# Electron cooling in a metal film: what if the lattice warms?

Take a uniformly heated aluminium film after the laser pulse, with no heat leaving it. Per unit volume, the electrons have heat capacity $\gamma T_e$, the lattice has constant heat capacity $C_L$, and the coupling $G$ is constant. The electrons start at $T_0$ and the lattice at $T_L<T_0$. With $T_p$ the lattice temperature at time $t$,

$$\gamma T_e\frac{dT_e}{dt}=-G(T_e-T_p),\qquad C_L\frac{dT_p}{dt}=G(T_e-T_p).$$

## Where the assumption enters

Fix $T_p=T_L$. The first equation then separates, and integration gives

$$T_e-T_0+T_L\ln\frac{T_e-T_L}{T_0-T_L}=-\frac{Gt}{\gamma}.$$

**Predict:** if the lattice may warm, do the electrons reach a given temperature sooner or later?

Later: a warmer lattice makes $T_e-T_p$ smaller, and this difference drives the cooling.

## Let the lattice move

**Predict:** which conserved quantity gives $T_p$ without solving for time?

It is the total energy. Adding the two equations shows that $\gamma T_e^2/2+C_LT_p$ is constant, so

$$T_p=T_L+\varepsilon\,(T_0^2-T_e^2),\qquad \varepsilon=\frac{\gamma}{2C_L}.$$

The first equation separates again. The time to cool to $T_1$, with $T_L<T_1<T_0$, is

$$t=\frac{\gamma}{G}\int_{T_1}^{T_0}\frac{x\,dx}{x-T_L-\varepsilon(T_0^2-x^2)}.$$

This requires a positive denominator. The denominator increases with $x$, so it is enough that it is positive at $T_1$.

**Predict:** what is the term linear in $\varepsilon$?

Put $s=x-T_L$ and $\delta=\varepsilon(T_0^2-x^2)$, and use

$$\frac1{s-\delta}=\frac1s+\frac{\delta}{s^2}+\frac{\delta^2}{s^2(s-\delta)}.$$

The first term returns the fixed-lattice time $t_0=\gamma A/G$, with

$$A=T_0-T_1+T_L\ln\frac{T_0-T_L}{T_1-T_L}.$$

The second gives the first correction, $\delta t=\gamma\varepsilon J/G$. With $u_0=T_0-T_L$ and $u_1=T_1-T_L$,

$$\begin{aligned}J={}&\int_{T_1}^{T_0}\frac{x(T_0^2-x^2)}{(x-T_L)^2}\,dx\\={}&(T_0^2-3T_L^2)\ln\frac{u_0}{u_1}+T_L(T_0^2-T_L^2)\left(\frac1{u_1}-\frac1{u_0}\right)\\&-\frac{u_0^2-u_1^2}{2}-3T_L(u_0-u_1).\end{aligned}$$

The third term is positive for $x<T_0$, so the linear correction underestimates the delay.

## Size in the film

Let the electrons cool from 2000 K to 800 K, with the lattice initially at 300 K. Assume $\gamma=$ 100 J/(m³ K²) and an atomic density $n=$ 6 × 10²⁸ m⁻³. The Debye model, evaluated at $T_L$, supplies

$$C_L=9nk_B\left(\frac{T_L}{\theta_D}\right)^3\int_0^{\theta_D/T_L}\frac{x^4\,dx}{4\sinh^2(x/2)}.$$

With $\theta_D=$ 428 K (compiled value, Wikipedia), $C_L=$ 2.25 × 10⁶ J/(m³ K).

**Predict:** must you know $G$ to find the fractional delay?

No, it cancels:

$$\frac{\delta t}{t_0}=\frac{\varepsilon J}{A}.$$

| Quantity for this model film | Value |
|---|---:|
| Lattice warming when $T_e=T_1$ | 74.7 K |
| First correction to the cooling time | 5.42 % |
| Delay from the full integral | 5.93 % |

Both delays are relative to $t_0$. They belong to the model with the assumed $\gamma$ and $n$.

**Predict:** what happens to the linear correction as $T_1\to T_L$?

The term in $1/u_1$ diverges. Energy conservation explains why: the electrons and the warmed lattice meet above $T_L$, so the electrons never cool to $T_L$.

The full delay pulls away from the linear correction as $T_1$ is lowered towards the temperature where electrons and lattice meet, 386 K. Both curves give the delay relative to $t_0$ against $T_1$, with $T_0=$ 2000 K, $T_L=$ 300 K and the film's $\gamma$ and $C_L$ held fixed. The linear correction passes smoothly through the meeting temperature and diverges only at $T_L$, so it gives no warning of this limit.

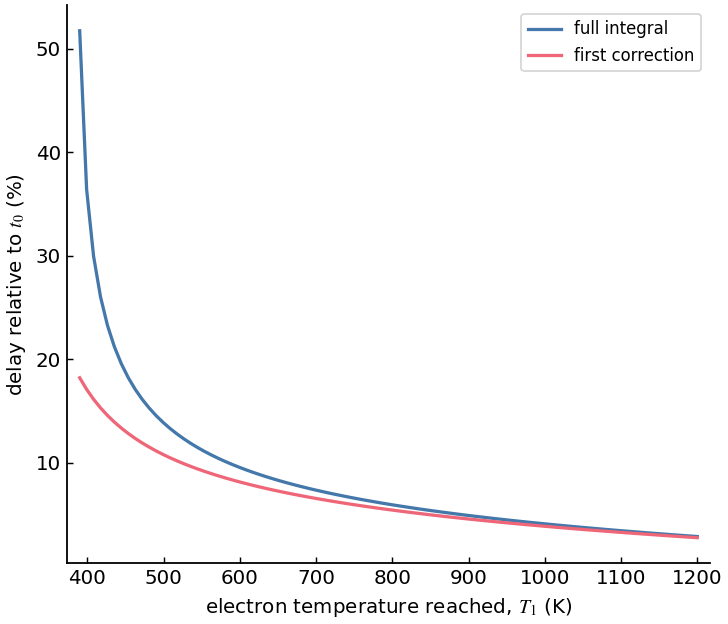

